# Bridging yield of selective caps with stray nuclei

## The model

A selective electroless process grows a metal cap on each of two neighbouring lines. Stray nuclei on the dielectric between the lines grow as well, and they can join the two caps. The probability that the lines stay separate follows from five premises.

1. **Geometry.** The tops of two parallel lines and the dielectric between them lie in the plane $z=0$. The left line occupies $x\le 0$, the right line occupies $x\ge s$, and the gap is the strip $0<x<s$. Lines and gap run from $y=0$ to $y=L$.
2. **Seeds.** Growth starts from the whole top of each line and from the stray nuclei, which are points in the gap. Bare dielectric starts no growth.
3. **Growth.** All seeds are present from the start and grow isotropically at the same rate. When the growth has advanced by $h$, the deposit consists of all points with $z\ge 0$ that lie within a distance $h$ of a seed.
4. **Statistics.** The nuclei form a uniform Poisson process of areal density $N$. The number in a region of area $B$ has a Poisson distribution with mean $NB$, and disjoint regions are independent. Given their number, the nuclei in a region are placed independently and uniformly.
5. **Failure.** The lines are shorted when a connected path of metal joins them, and touching counts as contact. The yield $Y$ is the probability that there is no short.

At each prompt marked **Predict**, settle on an answer before reading on.

## Problem 1. When do two growing bodies touch?

Find the shapes of a cap and of a grown nucleus. Find the condition for the bodies grown from two seeds to touch, and the thickness at which the caps short a gap that holds no nuclei.

**Solution.** For a point above a line, the nearest seed point lies directly below it, so the cap has a flat top at height $h$. For a point above the gap, the nearest point of the left line lies on the edge $x=0$. There the left cap fills the quarter cylinder

$$x^2+z^2\le h^2,\qquad x\ge 0,\quad z\ge 0 .$$

The cap therefore overhangs the dielectric by $h$, and the right cap is its mirror image. A nucleus at $(x_0,y_0)$ grows into the hemisphere

$$(x-x_0)^2+(y-y_0)^2+z^2\le h^2,\qquad z\ge 0 .$$

> **Predict.** The shortest distance between two seeds is $D$. Do their deposits first touch at $h=D$ or at $h=D/2$?

A point that belongs to both bodies lies within $h$ of each seed, so the triangle inequality gives $D\le 2h$. Conversely, suppose that $D\le 2h$. The midpoint of the shortest segment between the seeds lies in the plane $z=0$ at a distance $D/2\le h$ from each, so it belongs to both bodies. The contact rule is

$$\text{two bodies touch}\iff D\le a,\qquad a\equiv 2h . \tag{1}$$

The length $a$ will be called the reach. It is twice the thickness because both fronts advance, and contact first occurs at $h=D/2$.

The two line tops are a distance $s$ apart. By (1) the caps touch each other when $h\ge s/2$, so $Y=0$ in that range whatever the value of $N$. The remaining problems take $h<s/2$.

## Problem 2. Where must one nucleus sit to short the gap?

A single nucleus lies at a distance $x$ from the left line. Find the thickness at which it joins the two caps and the smallest such thickness over all positions. Then find the positions that give a short at a fixed $h$.

> **Predict.** A nucleus in the middle of the gap divides it into two halves. By what factor does it lower the thickness needed for a short?

**Solution.** The nucleus is a distance $x$ from the left line and $s-x$ from the right line. By (1) it touches both caps when

$$x\le 2h\qquad\text{and}\qquad s-x\le 2h .$$

The longer of the two distances decides, so the short forms at the thickness

$$h^*(x)=\tfrac12\max(x,\;s-x).$$

The two distances add up to $s$, so the longer one is at least $s/2$, with equality at $x=s/2$. The smallest value of $h^*$ is therefore $s/4$, half the thickness at which the caps meet unaided. At that moment the gap is spanned by four equal lengths: the left overhang, two radii of the hemisphere and the right overhang.

At a fixed $h$, the two inequalities confine the nucleus to the window

$$s-2h\le x\le 2h .$$

The window is empty for $h<s/4$ and is a single line for $h=s/4$. For $s/4<h<s/2$ it lies inside the gap, because $s-2h>0$ and $2h<s$. Its width is

$$w=2h-(s-2h)=4h-s . \tag{2}$$

> **Predict.** If the cap is made thicker by $\Delta h$, how much wider does the window become?

Each edge of the window moves outward by $2\Delta h$, of which one $\Delta h$ comes from a cap and one from the nucleus. The window has two edges, so it widens by $4\Delta h$. It grows from zero width at $h=s/4$ to the full width of the gap as $h$ approaches $s/2$.

## Problem 3. How likely is it that no single nucleus shorts the gap?

Let $Y_1$ be the probability that no nucleus touches both caps. Find $Y_1$ for a gap of length $L$.

> **Predict.** Which area belongs in the answer: the area $Ls$ of the gap, the footprint $\pi h^2$ of a nucleus, or the area $Lw$ of the window?

**Solution.** Take $s/4<h<s/2$. The number $k$ of nuclei in the whole gap has the Poisson distribution

$$P(k)=e^{-m}\,\frac{m^k}{k!},\qquad m=NLs .$$

Each nucleus is placed uniformly across the gap, so it falls in the window with probability $p=w/s$. All $k$ nuclei miss the window with probability $(1-p)^k$. Summing over $k$ with the exponential series gives

$$Y_1=\sum_{k=0}^{\infty}e^{-m}\frac{[m(1-p)]^k}{k!}=e^{-m}\,e^{m(1-p)}=e^{-mp}.$$

The product $mp=NLw$ is the mean number of nuclei in the window, so the window is the area that counts. Calling this mean $\mu_1$ and inserting (2),

$$Y_1=e^{-\mu_1}=\exp[-NL(4h-s)],\qquad \frac s4<h<\frac s2 . \tag{3}$$

For $h\le s/4$ the window has no area, so $\mu_1=0$ and $Y_1=1$. Single-nucleus shorts have a nonzero probability when $h>s/4$ and zero probability otherwise.

Three consequences follow from (3). Doubling either $L$ or $N$ squares $Y_1$. A plot of $-\ln Y_1$ against $h$ is a straight line of slope $4NL$ that reaches zero at $h=s/4$. As $h$ approaches $s/2$, $Y_1$ tends to $e^{-NLs}$, the probability that the gap holds no nucleus at all.

## Problem 4. Can several nuclei do what one cannot?

Find the smallest thickness at which a chain of $n$ nuclei can join the caps. Decide how $Y$ compares with $Y_1$.

> **Predict.** Is the yield equal to 1 for $h<s/4$?

**Solution.** A chain that runs from the left cap through $n$ nuclei to the right cap has $n+1$ links. By (1), each link advances the coordinate $x$ by at most $2h$. Crossing the gap therefore requires $2(n+1)h\ge s$, that is,

$$h\ge h_n=\frac{s}{2(n+1)} .$$

Equality is reached by nuclei spaced evenly along a straight line across the gap. The case $n=0$ returns the direct contact at $s/2$, and $n=1$ returns the threshold $s/4$. Two nuclei can bridge from $s/6$ onward, and three from $s/8$ onward.

For $h>h_n$ every link of the evenly spaced chain has slack, so each nucleus can be moved within a small disc without breaking the chain. For $N>0$ there is a nonzero probability that all these discs are occupied. Since $h_n$ tends to zero as $n$ grows, the yield is below 1 at every positive thickness.

A gap without any short has, in particular, no single-nucleus short. Hence

$$Y\le Y_1 . \tag{4}$$

Equation (3) is thus an upper bound on the yield. Using it as the yield itself requires a lower bound that lies close to it.

## Problem 5. Which other shorts matter above the threshold?

Take $s/4\le h<s/2$ and suppose that the window is empty. Find the condition for a short, and use it to write $Y$ as a product of two probabilities.

> **Predict.** Must chains of three, four and more nuclei be counted separately?

**Solution.** Define $b=s-a=s-2h$. In the stated range $0<b\le a$, and the window is $b\le x\le a$, with width $w=a-b$. The gap divides into three zones.

| Zone | Positions | Caps touched by a nucleus there |
|---|---|---|
| Left zone | $0<x<b$ | the left cap and not the right |
| Window | $b\le x\le a$ | both caps |
| Right zone | $a<x<s$ | the right cap and not the left |

With the window empty, every body belongs to one of two groups. The left group is the left cap together with the nuclei of the left zone, and the right group is the right cap together with the nuclei of the right zone. Each group is connected, because each of its nuclei touches its cap.

A short exists if and only if a body of the left group touches a body of the right group. The two caps do not touch, since $h<s/2$. By the table, neither cap touches a nucleus of the opposite zone. The remaining possibility is a left nucleus and a right nucleus within the reach $a$ of each other.

Every longer bridging chain therefore contains such a pair, and the pair shorts the gap without the help of the other nuclei. Longer chains need no separate count.

Let $P_2$ be the probability that no such pair exists. It depends on the nuclei in the two outer zones, which by premise 4 are independent of those in the window. The two probabilities multiply:

$$Y=Y_1P_2 . \tag{5}$$

## Problem 6. How many bridging pairs are there?

For $s/4\le h<s/2$, find the mean number of left and right nuclei that form a touching pair. Count each left nucleus as if the gap continued beyond its ends, and call the result $\mu_2$. The ends can remove partners but cannot add any, so $\mu_2$ is an upper bound on the mean for the finite gap.

> **Predict.** The count is proportional to $L$ and involves two nuclei. What power of $N$ appears, and what power of a length must accompany it?

**Solution.** Place a left nucleus at $x_1$, with $0<x_1<b$. Its partners lie in the part of a disc of radius $a$, centred on it, that extends beyond $x=a$. This part stays inside the gap, because $x_1+a<b+a=s$. At the coordinate $x_2$ the disc has a chord of length $2\sqrt{a^2-(x_2-x_1)^2}$, so the area available to partners is

$$A(x_1)=\int_a^{x_1+a}2\sqrt{a^2-(x_2-x_1)^2}\;dx_2 .$$

A strip of width $dx_1$ holds on average $NL\,dx_1$ left nuclei, and each has on average $NA(x_1)$ partners. Thus

$$\mu_2=N^2L\int_0^b A(x_1)\,dx_1 . \tag{6}$$

Change from $x_2$ to the separation $\xi=x_2-x_1$, which runs from $w$ to $a$. At fixed $\xi$, the conditions $x_2>a$ and $x_1<b$ confine $x_1$ to the interval from $a-\xi$ to $b$. This interval has the length $b-a+\xi=\xi-w$, so

$$\mu_2=2N^2L\int_w^a(\xi-w)\sqrt{a^2-\xi^2}\;d\xi . \tag{7}$$

Put $\xi=au$ and $q=w/a$. The two integrals needed are

$$2\int_q^1u\sqrt{1-u^2}\,du=\tfrac23(1-q^2)^{3/2},$$

$$2\int_q^1\sqrt{1-u^2}\,du=\arccos q-q\sqrt{1-q^2}.$$

Subtracting $q$ times the second from the first gives

$$\mu_2=N^2La^3\,G(q),\qquad G(q)=\tfrac13(2+q^2)\sqrt{1-q^2}-q\arccos q . \tag{8}$$

The count goes as $N^2$, and the cube of the reach makes it a pure number. At $h=s/4$ we have $a=s/2$, $q=0$ and $G=2/3$, so $\mu_2$ takes the value

$$\varepsilon\equiv\frac{N^2Ls^3}{12} . \tag{9}$$

> **Predict.** As $h$ rises above $s/4$, the reach grows while the outer zones shrink. Does $\mu_2$ rise or fall?

In (7) substitute $\xi=w+b\tau$, with $0\le\tau\le1$, and use $a=s-b$ and $w=s-2b$. Then $a^2-\xi^2=b(1-\tau)[2s-(3-\tau)b]$, and

$$\mu_2=2N^2L\int_0^1\tau\sqrt{1-\tau}\;\sqrt{b^5[2s-(3-\tau)b]}\;d\tau .$$

The dependence on thickness now sits under the last square root, where

$$\frac{\partial}{\partial b}\Big\{b^5[2s-(3-\tau)b]\Big\}=b^4[10s-6(3-\tau)b].$$

Since $b\le s/2$ and $3-\tau\le3$, the bracket on the right is at least $10s-9s=s$, which is positive. So $\mu_2$ increases with $b$. Because $b=s-2h$, it falls as $h$ rises, and it vanishes as $h$ approaches $s/2$. Throughout the range,

$$\mu_2\le\varepsilon .$$

## Problem 7. What does "sparse" mean?

Find a lower bound on $Y$ that holds for $0<h<s/2$. Use it to state the condition under which (3) gives the yield.

> **Predict.** Two bridging pairs can share a nucleus, so pairs are not independent. Is $P_2$ at least $e^{-\mu_2}$, or at most $e^{-\mu_2}$?

**Solution.** First take $s/4\le h<s/2$, and hold the left nuclei fixed at positions with coordinates $x_i$. There is no bridging pair when the right zone has no nucleus in the union of their partner regions. If that union has the area $U$, the Poisson distribution gives this event the probability $e^{-NU}$. Averaging over the left nuclei, written with angle brackets, gives

$$P_2=\langle e^{-NU}\rangle .$$

Overlaps between partner regions and cuts at the ends of the gap both reduce the area, so $U\le\sum_iA(x_i)$. By (6), the average of $N\sum_iA(x_i)$ is $\mu_2$, and therefore $N\langle U\rangle\le\mu_2$.

Jensen's inequality states that the mean of a convex function is at least the function of the mean. The exponential is convex, so

$$P_2\ge e^{-N\langle U\rangle}\ge e^{-\mu_2}\ge e^{-\varepsilon}.$$

Together with (4) and (5), this gives

$$Y_1e^{-\mu_2}\le Y\le Y_1,\qquad \frac s4\le h<\frac s2 . \tag{10}$$

Now take $h<s/4$. For any fixed arrangement of nuclei, the deposit at this thickness is contained in the deposit at $s/4$. An arrangement without a short at $s/4$ has none at the smaller thickness, so $Y(h)\ge Y(s/4)\ge e^{-\varepsilon}$. Since $Y_1=1$ here, one statement covers both ranges:

$$Y_1e^{-\varepsilon}\le Y\le Y_1,\qquad 0<h<\frac s2 . \tag{11}$$

Because $1-e^{-\varepsilon}\le\varepsilon$, the yield falls short of $Y_1$ by a fraction of at most $\varepsilon$. The nuclei are called **sparse** when $\varepsilon\ll1$. Written as $\varepsilon=(Ns^2)(NLs)/12$, this condition allows many nuclei in the gap, provided that the mean number $Ns^2$ in a square of side $s$ is small enough.

**Result.** Under premises 1 to 5, single-nucleus shorts need $h>s/4$. For $s/4<h<s/2$ the yield against them is

$$Y_1=\exp[-NL(4h-s)],$$

and the yield against all shorts lies below this by a fraction of at most $N^2Ls^3/12$. For $h\ge s/2$ the caps touch and the yield is zero.

## Problem 8. What changes if the nuclei start late?

Alter premise 3 so that the stray nuclei begin to grow when the caps have already reached a thickness $\delta$. For $\delta<h<s/2$, find the window, the threshold and $Y_1$.

> **Predict.** Does the delay narrow the window by $\delta$, by $2\delta$ or by $4\delta$?

**Solution.** Each cap still overhangs by $h$, while a nucleus has the radius $h-\delta$. A nucleus touches a cap when its distance from that line is at most the sum of the two, $2h-\delta$. The window becomes

$$s-2h+\delta\le x\le 2h-\delta .$$

Since $h<s/2$, each position in this window is farther than $\delta$ from both lines. The caps have therefore not covered such a nucleus by the time it starts. The width of the window is

$$w_\delta=4h-s-2\delta , \tag{12}$$

when this is positive, and zero otherwise. The delay enters twice because it shortens the two radii of the hemisphere and leaves the two overhangs unchanged.

The argument of Problem 3 gives $Y_1=\exp(-NLw_\delta)$, and the threshold moves to $h=s/4+\delta/2$. Setting $\delta=0$ recovers (3) and the threshold $s/4$ for nuclei present from the start.

## Problem 9. Cobalt caps with residual palladium

Consider a model of palladium-activated cobalt capping that obeys premises 1 to 5. The activated line tops seed the cobalt caps. Each residual palladium cluster on the dielectric that starts cobalt growth is a point nucleus, and $N$ counts these clusters.

Assume a gap $s$ = 40 nm, a length $L$ = 1 cm, a cap thickness $h$ = 12 nm and a residual density $N$ = 1.0 × 10⁶ cm$^{-2}$. These are assumed parameters, so the results belong to the model.

- **(a)** Find the yield and bound the effect of pairs.
- **(b)** Find how the yield varies with cap thickness.
- **(c)** For a target yield $Y_0$ = 0.99, find the limit on $h$ at the assumed $N$, and the limit on $N$ at the assumed $h$.
- **(d)** Find a residual density that guarantees the target when $h\le s/4$.
- **(e)** Find the effect of an assumed delay $\delta$ = 2 nm in the start of growth on the residual palladium.

**Solution (a).** The threshold is $s/4$ = 10 nm, and the caps meet at $s/2$ = 20 nm. The assumed thickness lies between the two, so (3) applies.

The window has the width $w$ = 8 nm, which is a fraction 0.200 of the gap. The gap holds on average $NLs$ = 4 palladium nuclei, of which $\mu_1$ = 0.800 lie in the window. Hence $Y_1$ = 0.449.

For the pairs, $a$ = 24 nm and $q$ = 0.333, which give $G$ = 0.253. Equation (8) then gives $\mu_2$ = 3.50 × 10⁻⁶. By (10), the yield lies below $Y_1$ by at most $Y_1\mu_2$ = 1.57 × 10⁻⁶. The bound for all thicknesses below $s/2$ is $\varepsilon$ = 5.33 × 10⁻⁶, so the residual palladium of this model is sparse.

> **Predict.** In which direction does each of $\mu_1$, $Y_1$ and $\mu_2$ move as the cobalt is made thicker?

**Solution (b).** Equations (2), (3) and (8) give the following values. The first row is the threshold $h=s/4$.

| $h$ (nm) | $w$ (nm) | $\mu_1$ | $Y_1$ | $\mu_2$ |
|---|---|---|---|---|
| 10 | 0 | 0 | 1 | 5.33 × 10⁻⁶ |
| 11 | 4 | 0.400 | 0.670 | 4.41 × 10⁻⁶ |
| 12 | 8 | 0.800 | 0.449 | 3.50 × 10⁻⁶ |
| 14 | 16 | 1.60 | 0.202 | 1.90 × 10⁻⁶ |
| 18 | 32 | 3.20 | 0.0408 | 1.43 × 10⁻⁷ |

The mean $\mu_1$ rises linearly, $Y_1$ falls exponentially, and $\mu_2$ falls as Problem 6 requires.

Does removing palladium move the threshold, or does it only slow the loss of yield beyond it? The plot shows $Y_1$ against $h$ for the assumed density and two lower ones, with $s$ = 40 nm and $L$ = 1 cm held fixed. All three curves leave 1 at the same threshold $s/4$ = 10 nm, but a lower density slows the fall: as $h$ approaches $s/2$, $Y_1$ tends to 0.0183 at the assumed density and to 0.961 at $N$ = 1.0 × 10⁴ cm$^{-2}$.

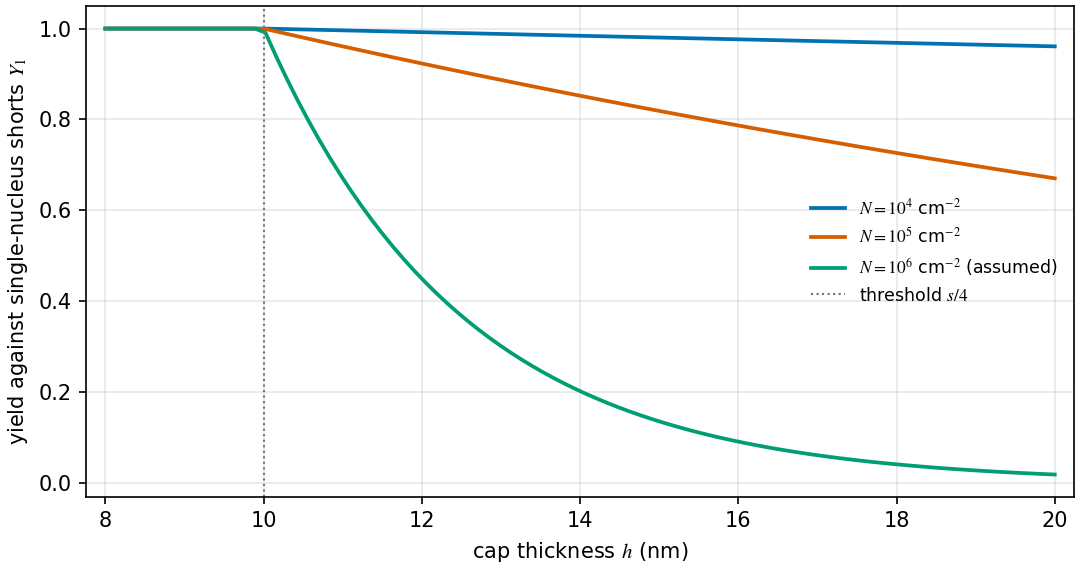

> **Predict.** At the assumed residual density, can the cap be made much thicker than $s/4$ and still meet the target?

**Solution (c).** Define $\Lambda=-\ln Y_0$, which here equals 0.0101. By (11), the target requires $\mu_1\le\Lambda$, and it is guaranteed when $\mu_1+\varepsilon\le\Lambda$. Solving the necessary condition for the thickness gives

$$h\le\frac s4+\frac{\Lambda}{4NL}.$$

The allowed excess over $s/4$ is 0.0251 nm, less than one percent of the threshold thickness. The sufficient condition has $\Lambda-\varepsilon$ in place of $\Lambda$, which lowers this excess by the fraction $\varepsilon/\Lambda$ = 5.31 × 10⁻⁴.

Solving the necessary condition for the density at the assumed thickness gives

$$N\le\frac{\Lambda}{L(4h-s)}.$$

This limit is 1.26 × 10⁴ cm$^{-2}$. To keep the 12 nm cap, the density of active residual palladium must fall by a factor of at least 79.6.

> **Predict.** If the cap is thinned to $s/4$ instead, does the residual density have to fall at all?

**Solution (d).** For $h\le s/4$, equation (11) gives $Y\ge e^{-\varepsilon}$. The target is guaranteed when $\varepsilon\le\Lambda$, which by (9) means

$$N\le\sqrt{\frac{12\Lambda}{Ls^3}} .$$

This density is 4.34 × 10⁷ cm$^{-2}$. It exceeds the assumed density, so the thinner cap meets the target without further removal of palladium. It is 3460 times the limit found in (c) for the 12 nm cap.

> **Predict.** Does a delay of 2 nm meet the target with the original cap and the original density?

**Solution (e).** By (12), the delay narrows the window to $w_\delta$ = 4 nm and raises $Y_1$ to 0.670. This is below the target, and $Y\le Y_1$, so the target is missed. Closing the window takes a delay of at least $2h-s/2$ = 4 nm.

With the residual palladium active from the start, the model's 12 nm cobalt cap has a yield of 0.449 across the 40 nm gap. Single-nucleus shorts vanish if the cap is thinned to 10 nm or the gap is widened to $4h$ = 48 nm. For the thinned cap, the probability of a short by any chain of nuclei is at most 5.33 × 10⁻⁶.